Ramsey decomposition of the indirect spin–spin coupling

Definitions and premises

Nuclei A and B with spins ħI_A, ħI_B and gyromagnetic ratios γ_A, γ_B carry the magnetic moments M_A = γ_A ħI_A and M_B = γ_B ħI_B. The reduced coupling tensor K is defined by the part of the electronic energy bilinear in them, M_A·K·M_B. Writing this energy as h I_A·J·I_B gives

J = (ħγ_Aγ_B/2π) K.  (1)

The isotropic part, or average over orientations, is K_iso = (1/3) Tr K. The premises are:

(a) The nuclei are point dipoles fixed at distinct positions, and their moments are parameters of a perturbation expansion. There is no external field.
(b) The electrons are nonrelativistic, with charge −e, mass m and a g factor of two.
(c) The Hamiltonian H₀ without the moments is real and spin-free, and its ground state |0⟩ is a nondegenerate singlet of electron number density ρ.

Units are SI, with κ = μ₀/4π and C = κeħ/m. Greek indices are Cartesian, and i labels electrons. The vector r_A runs from nucleus A to an electron of momentum p, spin ħs and orbital angular momentum ħl_A = r_A × p. Define, and likewise for B,

L_A = Σ_i l_A(i)/|r_A(i)|³,
d_A = (8π/3) δ(r_A),
t_A,αβ = (3r_Aα r_Aβ − |r_A|² δ_αβ)/|r_A|⁵.

Excited singlets are labelled S and triplets T, continuum included, with excitation energies Δ_S and Δ_T. If |T,z⟩ is the triplet component of zero spin projection, the transition moment of a real function f of position is

[f]_T = ⟨T,z| Σ_i f(i) s_z(i) |0⟩.

Statement

The coupling tensor is the sum of a diamagnetic spin–orbit (DSO), a paramagnetic spin–orbit (PSO), a Fermi-contact (FC), a spin-dipole (SD) and a cross term:

K = K(DSO) + K(PSO) + K(FC) + K(SD) + K(FC–SD),  (2)

K_αβ(DSO) = κ²(e²/m) ∫ ρ (r_A·r_B δ_αβ − r_Bα r_Aβ)/(|r_A|³|r_B|³) dV,  (3)

K_αβ(PSO) = −2C² Re Σ_S ⟨0|L_Aα|S⟩⟨S|L_Bβ|0⟩/Δ_S,  (4)

K_αβ(FC) = −2C² δ_αβ Σ_T [d_A]_T [d_B]_T/Δ_T,  (5)

K_αβ(SD) = −2C² Σ_T Σ_μ [t_A,αμ]_T [t_B,βμ]_T/Δ_T,  (6)

K_αβ(FC–SD) = −2C² Σ_T ([d_A]_T [t_B,αβ]_T + [t_A,αβ]_T [d_B]_T)/Δ_T.  (7)

The FC term is isotropic. The cross term is symmetric and traceless, so K_iso is the sum of four contributions. The first of these is

K_iso(DSO) = (2/3) κ²(e²/m) ∫ ρ r_A·r_B/(|r_A|³|r_B|³) dV.  (8)

Density inside the sphere with diameter AB contributes negatively to it, and density outside contributes positively.

Proof

Step 1. Field of a nucleus. The vector potential of the dipole at A is

𝒜_A = κ M_A × r_A/|r_A|³ = κ ∇ × (M_A/|r_A|),

which has zero divergence because it is a curl. Its field is

ℬ_A = κ [∇(M_A·∇) − M_A ∇²] (1/|r_A|).

As a distribution, ∂_α∂_β(1/|r_A|) = t_A,αβ − (4π/3) δ_αβ δ(r_A), with t_A integrated over angles first. The coefficient of the delta function follows from isotropy and from the trace, ∇²(1/|r_A|) = −4πδ(r_A). Since 4π − 4π/3 = 8π/3,

ℬ_A,μ = κ Σ_α M_Aα w_A,αμ,  with w_A,αμ = d_A δ_αμ + t_A,αμ.  (9)

Step 2. Hamiltonian. Let 𝒜 and ℬ be the sums over the nuclei. Replacing p by p + e𝒜, adding the spin Zeeman energy and using ∇·𝒜 = 0 gives

H = H₀ + Σ_i [(e/m) 𝒜·p + (eħ/m) s·ℬ + (e²/m) 𝒜²/2].

Because (M_A × r_A)·p = ħ M_A·l_A, the part linear in M_A is M_A·V_A, with

V_Aα = C [L_Aα + Σ_i Σ_μ w_A,αμ(i) s_μ(i)].  (10)

The part bilinear in M_A and M_B comes from the cross product in 𝒜² and equals (e²/m) Σ_i 𝒜_A·𝒜_B.

Step 3. Bilinear energy. By nondegenerate Rayleigh–Schrödinger theory, the bilinear operator contributes in first order and the linear operators in second order. The identity

(M_A × r_A)·(M_B × r_B) = (M_A·M_B)(r_A·r_B) − (M_A·r_B)(r_A·M_B)

turns the first-order term into M_A·K(DSO)·M_B, with K(DSO) given by (3). The second-order energy is

−Σ_n |⟨n|M_A·V_A + M_B·V_B|0⟩|²/Δ_n,

where n runs over the excited states. Its two mixed products are complex conjugates, so

K_αβ − K_αβ(DSO) = −2 Re Σ_n ⟨0|V_Aα|n⟩⟨n|V_Bβ|0⟩/Δ_n.  (11)

Step 4. Spin selection. H₀ commutes with the total spin, so the states n can be given definite spin. L_A does not act on spin, and L_Aα|0⟩ is therefore a singlet. An operator Q_ν = Σ_i f(i) s_ν(i) is a vector under spin rotations, so Q_ν|0⟩ is a triplet. No state n is reached by both parts of (10), and the cross terms between L and the spin operators vanish. The singlets in (11) give (4).

For each triplet choose components |T,μ⟩ that transform like x, y, z under spin rotations. As |0⟩ is invariant, the 3 × 3 matrix ⟨T,μ|Q_ν|0⟩ commutes with every rotation and is a multiple of the unit matrix:

⟨T,μ|Q_ν|0⟩ = δ_μν [f]_T.

H₀ and s_z are real, so |0⟩ and |T,z⟩ can be chosen real, which makes [f]_T real. Summing (11) over the three components of each triplet gives

K_αβ(triplet) = −2C² Σ_T Σ_μ [w_A,αμ]_T [w_B,βμ]_T/Δ_T.  (12)

Step 5. Tensor structure. Insert w = d δ_αμ + t from (9) into (12). The product of the two contact parts contains Σ_μ δ_αμ δ_βμ = δ_αβ and gives the isotropic tensor (5). The product of the two dipolar parts gives (6). The mixed products are [d_A]_T [t_B,βα]_T and [t_A,αβ]_T [d_B]_T, which give (7) because t is symmetric. This proves (2).

The trace of t_A is (3|r_A|² − 3|r_A|²)/|r_A|⁵ = 0, and the same holds for t_B. Equation (7) is a linear combination of symmetric traceless tensors with scalar coefficients. It is thus symmetric and traceless and drops out of K_iso.

Step 6. Sign of the DSO term. The numerator of (3) has the trace 3r_A·r_B − r_A·r_B = 2r_A·r_B, which gives (8). Let R be the distance AB and ξ the electron position measured from the midpoint. Then r_A and r_B are ξ plus and minus half the vector from A to B, and

r_A·r_B = |ξ|² − R²/4.

Since ρ ≥ 0, the integrand of (8) is negative for density at |ξ| < R/2 and positive for density at |ξ| > R/2. This completes the proof.

Illustration: ¹J(NN) in a model of N₂

The model has ten independent valence electrons, with the z axis running from A to B. Each atom carries real s and p orbitals |s⟩, |x⟩, |y⟩, |z⟩, all eight taken as orthonormal. As a premise of the model, the operators of a nucleus act within the orbitals of its own atom.

With a² + b² = 1, the bond hybrids are χ_A = a s_A + b z_A and χ_B = a s_B − b z_B. The orbitals σ, σ* = (χ_A ± χ_B)/√2 have energies ∓Δ_σ/2. The orbitals π_x, π_x* = (x_A ± x_B)/√2 and their y partners have energies ∓Δ_π/2. The σ and π orbitals are filled, as are two lone pairs at zero energy, orthogonal to the hybrids. A lone pair lies on one atom, so one factor of each of its products in (11) vanishes.

Let ρ_s be the density of the s orbital at its nucleus, and P the mean of |r_A|⁻³ in a p orbital. For a unit vector n, the angular mean of n_j n_k is δ_jk/3, and that of n_j n_k n_α n_μ is (δ_jk δ_αμ + δ_jα δ_kμ + δ_jμ δ_kα)/15. Between p orbitals j and k it follows that

⟨j|t_αμ|k⟩ = (P/5) [3(δ_jα δ_kμ + δ_jμ δ_kα) − 2δ_jk δ_αμ].

The elements of l_α/|r_A|³ are −iε_αjk P, with i the imaginary unit and ε the Levi-Civita symbol. Elements between s and p vanish by parity, and the s orbital has the contact element (8π/3)ρ_s and no dipolar or orbital one.

A promotion from a filled orbital o to a vacant orbital v gives a singlet and a triplet with the same excitation energy Δ. They are the sum and the difference of the spin-up and spin-down promotions, divided by √2. Hence ⟨S|Σ_i f(i)|0⟩ = √2 ⟨v|f|o⟩ and [f]_T = ⟨v|f|o⟩/√2. The orbital coefficients make each element at B equal to η times that at A. Here η = −1 for σ → σ* and π → π*, and η = +1 for σ → π* and π → σ*, whose energy is Δ_σπ = (Δ_σ + Δ_π)/2. With the matrix W = ⟨v|w_A|o⟩ and λ_α = |⟨v|l_Aα/|r_A|³|o⟩|, equations (4) and (12) become sums over promotions:

K_αα(PSO) = −4C² Σ η λ_α²/Δ,  K(triplet) = −C² Σ η W²/Δ.

With u = (8π/3)a²ρ_s, the nonzero elements are:

σ → σ*: W = (u/2) diag(1, 1, 1) + (b²P/5) diag(−1, −1, 2).
π_x → π_x*: W = (P/5) diag(2, −1, −1).
π_x → π_y*: W_xy = W_yx = 3P/10, λ_z = P/2.
σ → π_x* and π_x → σ*: W_xz = W_zx = 3bP/10, λ_y = bP/2.

The last three lines have partners with x and y interchanged. All the summed tensors are diagonal. Writing ∥ for zz and ⊥ for xx = yy,

K∥(PSO) = 2C²P²/Δ_π,
K⊥(PSO) = −2C²b²P²/Δ_σπ,
K∥(FC) = K⊥(FC) = C²u²/(4Δ_σ),
K∥(SD) = (C²P²/25)(4b⁴/Δ_σ + 2/Δ_π − 9b²/Δ_σπ),
K⊥(SD) = (C²P²/50)(2b⁴/Δ_σ + 19/Δ_π − 9b²/Δ_σπ),
K∥(FC–SD) = 2C²ub²P/(5Δ_σ),
K⊥(FC–SD) = −C²ub²P/(5Δ_σ).

For the DSO term, assume two spherical clouds of five electrons, one on each nucleus, with the normalised radial distribution G(r) = (2ζ)⁵ r⁴ exp(−2ζr)/24. The same distribution is assumed for the p orbitals, giving P = ζ³/3. The clouds contribute equally by symmetry.

On a shell of radius r about A, let c be the cosine of the polar angle, so that |r_B|² = r² + R² − 2rRc. The shell average of the geometric factor in (8) is

(1/2) ∫ (r − Rc)/(r²|r_B|³) dc = (rc − R)/(2r⁴|r_B|),

taken between c = −1 and c = 1. It equals 1/r⁴ for r > R and zero for r < R. In the latter case the cap c > r/R lies inside the sphere with diameter AB and supplies −[1 − √(1 − r²/R²)]/(2r⁴), which the rest of the shell cancels. Integration over G gives

K_iso(DSO) = (40/9) κ²(e²/m) ζ⁴ exp(−2ζR).

The zz factor in (3) is (1 − c²)/(r|r_B|³), with shell average 2/[3r max(r, R)³]. Integrating this over G and multiplying by 10κ²e²/m gives K∥(DSO), and K⊥ = (3K_iso − K∥)/2.

The assumed parameters are R = 1.1 Å, ζ = 2 a₀⁻¹, ρ_s = 5 a₀⁻³, a² = 0.1, Δ_σ = 20 eV, Δ_π = 10 eV and γ_A = γ_B = -2.7 × 10⁷ s⁻¹ T⁻¹, where a₀ is the Bohr radius. Equation (1) then gives the following couplings of the model, in Hz.

Term: J∥; J⊥; J_iso
DSO: 0.323; -0.150; 0.008
PSO: 17.016; -10.210; -1.134
FC: 2.624; 2.624; 2.624
SD: -0.606; 2.452; 1.433
FC–SD: 2.406; -1.203; 0
Total: 21.763; -6.486; 2.930

The isotropic DSO entry consists of -0.235 Hz from inside the sphere with diameter AB and 0.243 Hz from outside, and their sum is less than a tenth of either in magnitude. The cross term adds 3.61 Hz to the anisotropy J∥ − J⊥ and nothing to the isotropic coupling. The four isotropic contributions give the model K_iso = 2.39 × 10²⁰ T² J⁻¹ and ¹J(NN) = 2.93 Hz.

The FC term grows as a⁴ and soon dominates when the four isotropic contributions and their sum are plotted against the s character a² of the hybrids, with Δ_σ = 20 eV, Δ_π = 10 eV and the other parameters held at their assumed values. The PSO and SD terms vary slowly and have opposite signs over the range shown, while the DSO term stays at 0.008 Hz. As the bond approaches pure p character the FC term vanishes and the negative PSO term outweighs the SD term, so ¹J(NN) of the model changes sign.

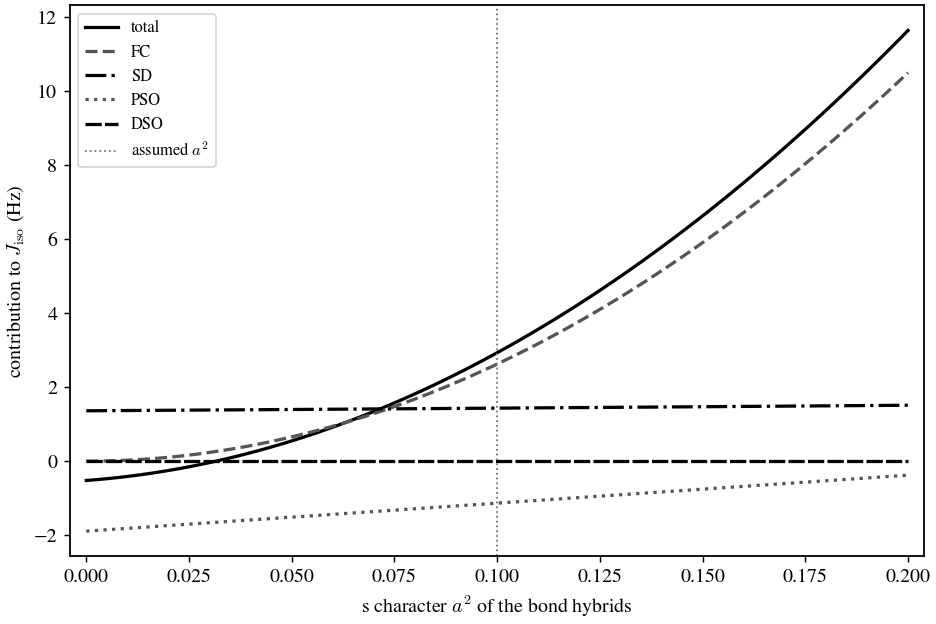

